\section*{Standing waves in photo-assisted growth: limits and scaling}

\paragraph{Model.}
I take monochromatic light of wavelength $\lambda=2\pi/k$ and time dependence $e^{-i\omega t}$, normally incident from a gas of index 1. It meets a flat, transparent film of thickness $h$ and index $n>1$ on a semi-infinite substrate of index $N=n_s+i\kappa\neq n$, with $n_s>0$ and $\kappa\ge0$. Each cycle starts with the same saturated adsorbate, which I assume leaves the field unperturbed and is converted by one-photon absorption with cross-section $\sigma$. Growth is proportional to the converted fraction, equals $g_0$ at full conversion, and is added after the exposure.

Let $F$ be the incident photon fluence and $r$ the amplitude reflectance of the stack. The surface field is $1+r$ times the incident field, so the unconverted fraction obeys $d\theta/dF=-\sigma|1+r|^2\theta$. The growth per cycle is then
\begin{equation}\label{eq:g}
g=g_0\left(1-e^{-DI}\right),\qquad D=\sigma F,\qquad I=|1+r(h)|^2 .
\end{equation}
Just inside the film surface, the ratio of the upward to the downward wave is $w=\rho e^{i\varphi}$, where $\rho<1$ and
\begin{equation}
\rho e^{i\delta}=\frac{n-N}{n+N},\qquad \varphi=\delta+\frac{2\pi h}{\Lambda},\qquad \Lambda=\frac{\lambda}{2n}.
\end{equation}
Continuity of the tangential fields gives $(1-r)/(1+r)=Y\equiv n(1-w)/(1+w)$, hence
\begin{equation}\label{eq:I}
I=\frac{4}{|1+Y|^2}=\frac{4(1+\rho^2+2\rho\cos\varphi)}{(n+1)^2+(n-1)^2\rho^2-2(n^2-1)\rho\cos\varphi}.
\end{equation}

\paragraph{Dimensionless groups.}
Thus $g/g_0$ depends on four numbers: $D$, $\varphi$, $\rho$ and $n$. Counting cycles adds $\gamma=g_0/\Lambda$. Since \eqref{eq:I} increases with $\cos\varphi$, its maximum lies at $\varphi=0$ and its minimum at $\varphi=\pi$, modulo $2\pi$:
\begin{equation}\label{eq:ext}
I_+=\frac{4}{(1+n/S)^2},\qquad I_-=\frac{4}{(1+nS)^2},\qquad S=\frac{1+\rho}{1-\rho}.
\end{equation}

\paragraph{Thickness.}
Differentiating $Y$, I find $dY/dh=ik(Y^2-n^2)$ with $Y(0)=N$, so $d\ln I/dh=2k\,\mathrm{Im}[(Y^2-n^2)/(1+Y)]$. For a thin film, with $I_0=4/|1+N|^2$,
\begin{equation}
I=I_0\left[1+\frac{h}{h_1}+O(h^2)\right],\qquad \frac1{h_1}=2k\kappa\left[1+\frac{(n^2-1)I_0}{4}\right].
\end{equation}
The linear term vanishes for a transparent substrate and otherwise reaches unity at $h_1$. At large thickness there is no limiting value: $g(h+\Lambda)=g(h)$, and the oscillation persists undamped.

\paragraph{Buried reflection and film index.}
For a weak buried reflection, \eqref{eq:I} gives
\begin{equation}
I=\frac{4}{(n+1)^2}\left[1+\frac{4n\rho}{n+1}\cos\varphi+O(\rho^2)\right].
\end{equation}
For a strong one, $\eta=1-\rho\to0$, \eqref{eq:ext} gives
\begin{equation}
I_+=4\left[1-n\eta+O(\eta^2)\right],\qquad I_-=\frac{\eta^2}{n^2}\left[1+\frac{n-1}{n}\eta+O(\eta^2)\right].
\end{equation}
Varying $n$ at fixed $w$, I obtain
\begin{equation}
I\simeq
\begin{cases}
|1+w|^2\left[1-(n-1)(1-\rho\cos\varphi)\right], & n-1\ll1,\\[1ex]
\dfrac{4|1+w|^2}{n^2|1-w|^2}\left[1-\dfrac{2(1-\rho^2)}{n|1-w|^2}\right], & n\gg S.
\end{cases}
\end{equation}
The two parameters cross over at $S=n$, or $\rho=(n-1)/(n+1)$. For larger $\rho$, $I_+>1$: the adsorbate at a maximum converts faster than it would in the incident beam alone.

\paragraph{Dose.}
I define the contrast $C=(g_+-g_-)/(g_++g_-)$, where $g_\pm$ is \eqref{eq:g} at $I_\pm$. For $DI_+\ll1$, the expansion $g\simeq g_0DI(1-DI/2)$ yields
\begin{equation}
C=\frac{I_+-I_-}{I_++I_-}\left[1-\frac{DI_+I_-}{I_++I_-}+O(D^2)\right].
\end{equation}
For $DI_-\gg1$ and $D(I_+-I_-)\gg1$, I expand in the exponentials:
\begin{equation}
C\simeq\tfrac12e^{-DI_-}\left[1+\tfrac12e^{-DI_-}-e^{-D(I_+-I_-)}\right].
\end{equation}
There are two crossovers: the maxima saturate at $D\sim1/I_+$, the minima at $D\sim1/I_-$. In the window $1/I_+\ll D\ll1/I_-$, I have $g_+\simeq g_0$ and $g_-\simeq g_0DI_-$, so $C\simeq1-2DI_-$. Keeping $g\ge(1-\epsilon)g_0$ at every thickness requires
\begin{equation}
D\ge D_\epsilon=\frac{\ln(1/\epsilon)}{I_-},
\end{equation}
which diverges as $n^2\ln(1/\epsilon)/\eta^2$ for a strong buried reflection.

\paragraph{Cycles per period.}
Each cycle maps $h$ to $h+g(h)$, so stepping over a whole period needs $\gamma>1$. For $\gamma\to0$ I introduce a smooth cycle count $m$ with $m(h+g)-m(h)=1$. Taylor expansion gives $m'\simeq1/g+g'/(2g)$, and the correction integrates to zero over a period. With $\langle\cdot\rangle$ the average over $\varphi$, one period takes
\begin{equation}\label{eq:M}
M\simeq\frac1\gamma\left\langle\frac{1}{1-e^{-DI}}\right\rangle
\end{equation}
cycles. At high dose, $\gamma M\simeq1+\langle e^{-DI}\rangle$. At low dose I use $1/(1-e^{-x})=1/x+1/2+O(x)$ and apply Parseval's theorem to $1+Y=1+n+2n\sum_{j\ge1}(-w)^j$:
\begin{equation}
\gamma M\simeq\frac{\langle I^{-1}\rangle}{D}+\frac12,\qquad \langle I^{-1}\rangle=\frac{(n+1)^2}{4}+\frac{n^2\rho^2}{1-\rho^2}.
\end{equation}
The mean growth per cycle, $\bar g=\Lambda/M$, is therefore set at low dose by the harmonic mean of $I$.

\paragraph{A model of SiO$_2$ on Si.}
At $\lambda=193$ nm the photon energy, 6.42 eV, exceeds the compiled direct gap of Si, 3.35 eV (Tiago 2004), so I take an absorbing substrate. I assume $n=1.55$, $N=0.9+2.8\,i$, $\sigma=0.1$~\AA$^2$ and $g_0=100$ pm; the following results belong to this model.

The period is $\Lambda=62.3$ nm, with $\gamma=0.00161$. The buried reflection has $\rho=0.773$ and $\delta=-2.19$ rad, so $S=7.79$ exceeds $n$. Starting at $I_0=0.349$, the intensity rises on the scale $h_1=4.89$ nm, reaches $I_+=2.78$ at 21.7 nm and falls to $I_-=0.0234$ at 52.9 nm. Its harmonic mean is 0.193. The dose crossovers lie at $D=0.359$ and $42.8$, and $D=1$ corresponds to an incident energy fluence of 0.103 J/cm$^2$. Equations \eqref{eq:g}, \eqref{eq:ext} and \eqref{eq:M} give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ & $g_-$ (pm) & $g_+$ (pm) & $\bar g$ (pm) & $C$\\
\hline
0.1 & 0.233 & 24.3 & 1.91 & 0.981\\
1 & 2.31 & 93.8 & 17.3 & 0.952\\
10 & 20.8 & 100 & 74.8 & 0.655\\
100 & 90.3 & 100 & 99.5 & 0.0507\\
\hline
\end{tabular}
\end{center}

For $\epsilon=0.01$ the bare substrate needs $D=13.2$, a dose that yields $g=0.265\,g_0$ at the first minimum. Holding the same tolerance through a full period takes $D_\epsilon=197$, or 20.3 J/cm$^2$, which is $I_0/I_-=14.9$ times the bare-substrate dose.

The thickness $h$ runs over two periods in the plot, which shows $g$ from \eqref{eq:g} and \eqref{eq:I} on a logarithmic scale for the four tabulated doses, with $n$, $N$ and $g_0$ fixed at the model values. At $D=0.1$ the growth nearly follows the standing-wave intensity, whereas higher doses flatten the maxima at $g_0$ and leave narrowing dips at $h=52.9$ nm and one period later. Even at $D=100$ the growth in these dips is only 90.3 pm of the saturated 100 pm.

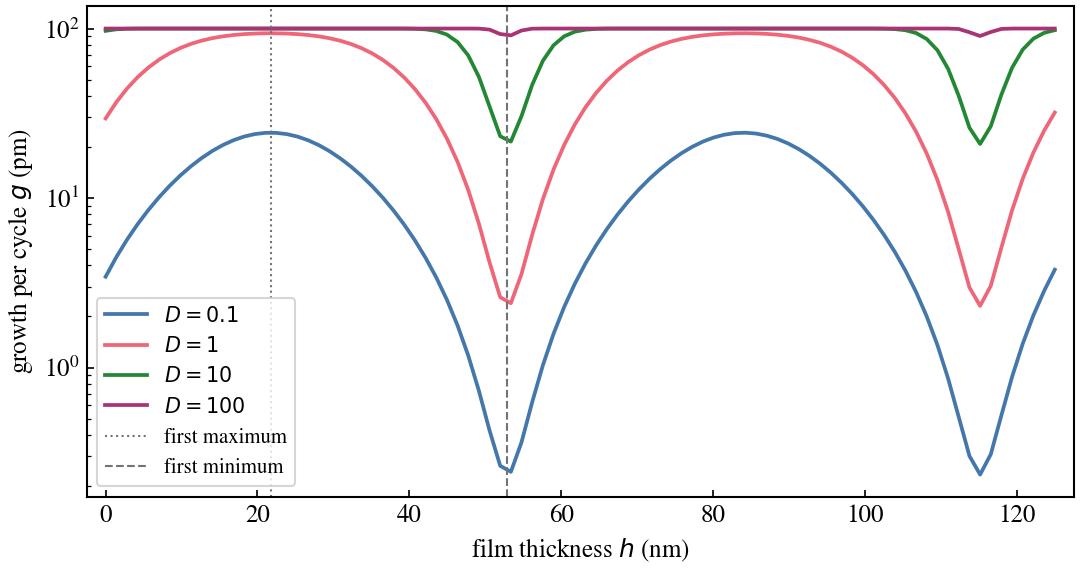

